\section*{From rooted graphs to a sphere diameter: comments on the density virial series}

\paragraph{On the problem that the series will solve.}
A model process gas of hard spheres fills a cell at a known number density $\rho$. A gauge reads $x=z/\zeta$, a pure number proportional to the activity $z$, but its scale $\zeta$ is unknown. The sphere diameter $\sigma$ is unknown too. The following readings are made for the exercise and rounded as data are.

\begin{center}
\begin{tabular}{ccc}
reading & $\rho$ in nm$^{-3}$ & $x$\\
1 & 1.00 & 0.511\\
2 & 2.00 & 1.280\\
3 & 3.00 & 2.459
\end{tabular}
\end{center}

Each $x$ has a standard error of 0.001, and each density has a relative standard error of 0.05\,\%. All six errors are independent. Readings 1 and 3 will fix $\sigma$ and $\zeta$; reading 2 is held back as a test. The link between $\rho$ and $z$ is the density series, taken through the fourth virial coefficient.

\paragraph{On the conventions.}
The activity is $z=e^{\mu/k_BT}/\Lambda^3$, with chemical potential $\mu$ and thermal wavelength $\Lambda$, so $z$ has the dimension of a density. The potential is a sum over pairs, $f_{ij}=e^{-u_{ij}/k_BT}-1$ has a short range, and the volume $V$ is taken to infinity. The series are used as formal power series, order by order. With
\begin{equation}
b_l=\frac{1}{l!\,V}\int\sum_{\text{connected}}\prod f_{ij}\,d^3r_1\cdots d^3r_l ,
\qquad b_1=1,
\end{equation}
the grand partition function gives
\begin{equation}
\frac{p}{k_BT}=\sum_{l\ge1}b_lz^l,\qquad
\rho=z\frac{\partial}{\partial z}\frac{p}{k_BT}=\sum_{l\ge1}l\,b_lz^l .
\end{equation}
The sum runs over graphs on labelled points. A graph is biconnected if it is connected and stays so when any one point is removed; the single bond is counted among them. The irreducible integrals are
\begin{equation}
\beta_k=\frac{1}{k!\,V}\int\sum_{\text{biconnected}}\prod f_{ij}\,d^3r_1\cdots d^3r_{k+1}.
\end{equation}

\paragraph{On ``the exponential follows by collecting graphs''.}
The factor $l$ in $l\,b_l$ turns $1/l!$ into $1/(l-1)!$. This is the weight of a graph in which one point, the root, is held fixed and the other $l-1$ points are labelled. Thus $\rho$ is the sum of all rooted connected graphs, with a factor $z$ for each point.

Look at the root. It belongs to some number $m$ of maximal biconnected parts, which meet one another at the root alone. Take one part with $k$ further points. Each of these points is itself the root of a connected graph that hangs from it and shares no other point with the part. Summed over all possibilities, each hanging graph gives a factor $\rho$. By translation invariance this factor doesn't depend on where its root sits, so the integral over the part separates and equals $\beta_k\rho^k$. The $1/k!$ in $\beta_k$ accounts for the labels inside the part.

The $m$ parts at the root are an unordered set, which brings $1/m!$. The root itself brings $z$. Therefore
\begin{equation}
\rho=z\sum_{m\ge0}\frac{1}{m!}\Bigl(\sum_{k\ge1}\beta_k\rho^k\Bigr)^m
=z\exp\Bigl(\sum_{k\ge1}\beta_k\rho^k\Bigr),
\end{equation}
and the logarithm is
\begin{equation}
\ln z=\ln\rho-\sum_{k\ge1}\beta_k\rho^k .
\end{equation}

\paragraph{On ``inverting the series''.}
Write $\phi(x)=\sum_k\beta_kx^k$. The relation $\rho=z\,e^{\phi(\rho)}$ has the form required by Lagrange's inversion theorem. The theorem gives the coefficient of $z^l$ in $\rho$ as $1/l$ times the coefficient of $x^{l-1}$ in $e^{l\phi(x)}$. That coefficient of $\rho$ is also $l\,b_l$, so
\begin{equation}
l^2b_l=[x^{l-1}]\,\exp\Bigl(l\sum_k\beta_kx^k\Bigr).
\end{equation}
The first cases are
\begin{equation}
b_2=\frac{\beta_1}{2},\qquad
b_3=\frac{\beta_1^2}{2}+\frac{\beta_2}{3},\qquad
b_4=\frac{2\beta_1^3}{3}+\beta_1\beta_2+\frac{\beta_3}{4}.
\end{equation}

\paragraph{On the factor $k/(k+1)$.}
At fixed temperature the Gibbs--Duhem relation reads $dp=\rho\,d\mu$, that is, $d(p/k_BT)=\rho\,d\ln z$. Differentiating $\ln z$ with respect to $\rho$ gives
\begin{equation}
\frac{d}{d\rho}\frac{p}{k_BT}=1-\sum_{k\ge1}k\beta_k\rho^k .
\end{equation}
Since $p$ vanishes with $\rho$, integration from zero yields
\begin{equation}
\frac{p}{k_BT}=\rho-\sum_{k\ge1}\frac{k}{k+1}\beta_k\rho^{k+1},
\qquad B_{k+1}=-\frac{k}{k+1}\beta_k .
\end{equation}
In terms of the $b_l$ this means $B_2=-b_2$, $B_3=4b_2^2-2b_3$ and $B_4=-20b_2^3+18b_2b_3-3b_4$. In each, the products of lower integrals cancel and a single $\beta_k$ remains. For three points the one biconnected graph is the triangle, so with point 1 fixed
\begin{equation}
B_3=-\frac13\int\!\!\int f_{12}f_{13}f_{23}\,d^3r_2\,d^3r_3 .
\end{equation}

\paragraph{On the weights 3, 6 and 1 of the four-point graphs.}
The complete graph on four points has six bonds. Removing one bond leaves a ring with one diagonal, in 6 ways. Removing two bonds that share a point leaves that point with a single bond, and the graph is no longer biconnected. Removing two bonds that share no point leaves a ring, in 3 ways. With three bonds or fewer no biconnected graph on four points exists. Hence
\begin{equation}
B_4=-\frac34\beta_3=-\frac18\,(3I_4+6I_5+I_6),
\end{equation}
where $I_n$ is the integral of the graph with $n$ bonds, one point being fixed.

\paragraph{On the signs for hard spheres.}
Here $f=-1$ for $r<\sigma$ and $f=0$ beyond. Each $I_n$ is therefore $(-1)^n$ times a positive volume in configuration space. Let $b=B_2=2\pi\sigma^3/3$ and write these volumes as $D_nb^3$. Then
\begin{equation}
c_3=\frac{B_3}{b^2},\qquad
c_4=\frac{B_4}{b^3}=\frac{6D_5-3D_4-D_6}{8}.
\end{equation}
From here to the end of the comment on the complete graph, lengths are in units of $\sigma$. Two unit balls with centres at distance $r<2$ share two equal caps, of total volume
\begin{equation}
O(r)=2\pi\int_{r/2}^{1}(1-q^2)\,dq=\frac{4\pi}{3}\Bigl(1-\frac{3r}{4}+\frac{r^3}{16}\Bigr).
\end{equation}
This is the volume open to a third point bonded to both centres. The triangle needs one such point and $r<1$:
\begin{equation}
c_3=\frac{1}{3b^2}\int_0^1O(r)\,4\pi r^2dr=\frac58 .
\end{equation}
In the ring two opposite points each range independently over the common volume. A diagonal between the other two adds the condition $r<1$. So
\begin{equation}
D_4=\frac1{b^3}\int_0^2O^2\,4\pi r^2dr,\qquad
D_5=\frac1{b^3}\int_0^1O^2\,4\pi r^2dr,
\end{equation}
with the values $D_4=$ 2.59048 and $D_5=$ 1.88899.

\paragraph{On the complete graph, where the two points no longer range independently.}
Give each of the six bonds its own range for a moment. The derivative of the volume with respect to one range fixes that bond at its full length. By symmetry all six derivatives agree when the ranges are equal. The volume scales as the ninth power of the common range, so nine times the volume equals six times one derivative:
\begin{equation}
D_6b^3=\frac69\,4\pi W=\frac{8\pi}{3}W .
\end{equation}
Here $W$ is the volume for points 3 and 4, with points 1 and 2 fixed at distance 1. For a given point 3, point 4 ranges over the part common to three unit balls. Let 3 lie at distances $s=2\sin(u/2)$ from 1 and $t=2\sin(v/2)$ from 2. Its volume element, integrated around the axis, is $2\pi st\,ds\,dt=2\pi\sin u\sin v\,du\,dv$.

If $u+v>\pi/3$, the three unit spheres meet at a point $P$ on either side of the plane of centres. Seen from $P$, the centres span a spherical triangle with sides $w=\pi/3$ (for 12), $u$ (for 13) and $v$ (for 23). Let $S=(u+v+w)/2$, and let $\psi_i$ be the angle of this triangle at $i$. For the angle opposite side $a$, with $a'$ and $a''$ the other sides,
\begin{equation}
\tan\frac{\psi}{2}=\sqrt{\frac{\sin(S-a')\sin(S-a'')}{\sin S\,\sin(S-a)}} .
\end{equation}
For a pair $ij$ with side $a_{ij}$, distance $\ell_{ij}=2\sin(a_{ij}/2)$ and third point $k$, the angle between the base and the face through $P$ is
\begin{equation}
\varphi_{ij}=\frac\pi2-\arctan\Bigl(\sin\frac{a_{ij}}2\,\tan\frac{\psi_i+\psi_j-\psi_k}{2}\Bigr).
\end{equation}
Powell's theorem for the volume common to three intersecting balls then takes the form
\begin{equation}
V_3=2T+2\pi-\frac23\sum_i\psi_i-\sum_{i<j}\varphi_{ij}\Bigl(\ell_{ij}-\frac{\ell_{ij}^3}{12}\Bigr),
\end{equation}
where $T=\frac13\sqrt{\sin S\sin(S-u)\sin(S-v)\sin(S-w)}$ is the volume of the tetrahedron $123P$.

If $u+v\le\pi/3$, point 3 lies in the spindle swept out by the shorter unit arcs from 1 to 2. A unit ball that contains 1 and 2 contains this spindle. Apply this to the ball around any point within distance 1 of both 1 and 2: that point is within distance 1 of 3 as well. The third ball then cuts nothing away, and $V_3=O(1)$. With the spindle volume
\begin{equation}
V_s=2\pi\int_0^{1/2}\Bigl(\sqrt{1-q^2}-\frac{\sqrt3}{2}\Bigr)^2dq
\end{equation}
the two regions add up to
\begin{equation}
W=2\pi\int_0^{\pi/3}\!\!du\int_{\pi/3-u}^{\pi/3}\!\!dv\,\sin u\,\sin v\;V_3+O(1)\,V_s .
\end{equation}
The result is $D_6=$ 1.26690, and with it $c_4=$ 0.286950.

\paragraph{On reading the series backwards.}
Restore the units of length and set $y=b\rho$. With $\beta_k=-(k+1)B_{k+1}/k$, the series through $B_4$ becomes
\begin{equation}
\ln\frac z\rho=g(y),\qquad g(y)=2y+\frac32c_3y^2+\frac43c_4y^3 .
\end{equation}
This closed form is the model used for the data. Since $z=\zeta x$, each reading obeys $\ln x_i=\ln\rho_i+g(b\rho_i)-\ln\zeta$. Subtracting reading 1 from reading 3 removes the scale:
\begin{equation}
g(b\rho_3)-g(b\rho_1)=\ln\frac{x_3\rho_1}{x_1\rho_3}.
\end{equation}
All coefficients of $g$ are positive and $\rho_3>\rho_1$. The left side therefore rises from zero without bound as $b$ grows. The right side is 0.4725, a positive number, so there is exactly one solution $b>0$. It is
\begin{equation}
b=0.09785\ \mathrm{nm}^3,\qquad
\sigma=\Bigl(\frac{3b}{2\pi}\Bigr)^{1/3}=0.3602\ \mathrm{nm}.
\end{equation}
Reading 1 then gives the scale of the gauge:
\begin{equation}
\zeta=\frac{\rho_1}{x_1}e^{g(b\rho_1)}=2.402\ \mathrm{nm}^{-3}.
\end{equation}

\paragraph{On how errors carry through.}
Let $a_i=y_ig'(y_i)$ and $K=a_3-a_1$. A small change in the data changes the equation of reading $i$ to first order as
\begin{equation}
e_i\equiv\frac{\delta x_i}{x_i}-(1+a_i)\frac{\delta\rho_i}{\rho_i}
=a_i\frac{\delta b}{b}-\delta\ln\zeta .
\end{equation}
The density enters twice, through $\ln\rho$ and through $g$; this is the origin of $1+a_i$. Solving the two equations for readings 1 and 3 gives
\begin{equation}
\frac{\delta b}{b}=\frac{e_3-e_1}{K},\qquad
\delta\ln\zeta=\frac{a_1e_3-a_3e_1}{K},\qquad
\frac{\delta\sigma}{\sigma}=\frac13\frac{\delta b}{b}.
\end{equation}
For independent errors with standard deviations $s_x$ and $s_\rho$ (relative), the variance of $e_i$ is $v_i=(s_x/x_i)^2+(1+a_i)^2s_\rho^2$. Hence
\begin{equation}
\frac{s_\sigma}{\sigma}=\frac{\sqrt{v_1+v_3}}{3K},\qquad
\frac{s_\zeta}{\zeta}=\frac{\sqrt{a_1^2v_3+a_3^2v_1}}{K}.
\end{equation}
For the present data $K=$ 0.563, and the standard errors are 4.8 × 10⁻⁴ nm in $\sigma$ and 0.0069 nm$^{-3}$ in $\zeta$.

The two errors are correlated. A positive $e_3$ raises both parameters and a positive $e_1$ lowers both, so the correlation coefficient is positive:
\begin{equation}
r=\frac{a_1v_3+a_3v_1}{\sqrt{(v_1+v_3)(a_1^2v_3+a_3^2v_1)}}=0.951.
\end{equation}
When both densities tend to zero, $K\to2b(\rho_3-\rho_1)$. For fixed $v_i$ the error in $\sigma$ then grows as the inverse of the density difference.

\paragraph{On an error shared by all densities.}
Suppose that every density is wrong by the same small factor $1+\epsilon$. Then $e_i=-(1+a_i)\epsilon$, and the formulas above reduce to $\delta b/b=-\epsilon$ and $\delta\ln\zeta=\epsilon$. The factor $K$ has cancelled: a shared error isn't amplified. It changes $\sigma$ by the fraction $-\epsilon/3$. The same follows without expansion, since $b$ enters $g$ through $b\rho$ and $\zeta$ enters through $\rho/\zeta$.

\paragraph{On the reading held back.}
The inferred parameters predict $x_2=$ 1.280, to be compared with the reading 1.280. The difference $\ln x_2-\ln x_2^{\mathrm{pred}}$ has an error that involves all three readings. With $\lambda=(a_2-a_1)/K$ it is
\begin{equation}
e_2-\lambda e_3-(1-\lambda)e_1 ,
\end{equation}
with standard deviation $\sqrt{v_2+\lambda^2v_3+(1-\lambda)^2v_1}$, here 0.16\,\%. The difference found is smaller than this, so reading 2 is consistent with the model.

\paragraph{On what the fourth coefficient does to the answer.}
If $c_4$ is set to zero and the equation for $b$ is solved again, the diameter comes out as 0.3622 nm. The shift is more than three times the standard error of $\sigma$, so at these densities $B_4$ can't be dropped from the inference.

The diameter at which the curve meets the horizontal line falls with each coefficient added to the series, and the step from $B_3$ to $B_4$ is much smaller than the one from $B_2$ to $B_3$. The curves show $g(b\rho_3)-g(b\rho_1)$ against $\sigma$, with $g$ cut off after $B_2$, $B_3$ and $B_4$, at the fixed densities $\rho_1=$ 1.00 nm$^{-3}$ and $\rho_3=$ 3.00 nm$^{-3}$. The horizontal line is the value 0.4725 that readings 1 and 3 require.

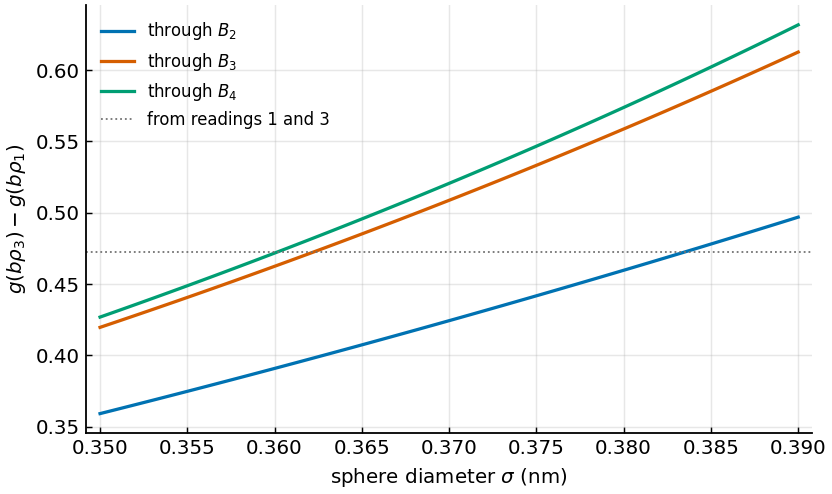

A further term $\tau(\rho)$ added to $g$, such as $-\beta_4\rho^4$, acts to first order like data errors $e_i=-\tau(\rho_i)$. It changes the inferred diameter by
\begin{equation}
\frac{\delta\sigma}{\sigma}=-\frac{\tau(\rho_3)-\tau(\rho_1)}{3K}.
\end{equation}
The quoted standard errors cover the errors of the data within the series closed at $B_4$; a shift of this kind comes on top of them.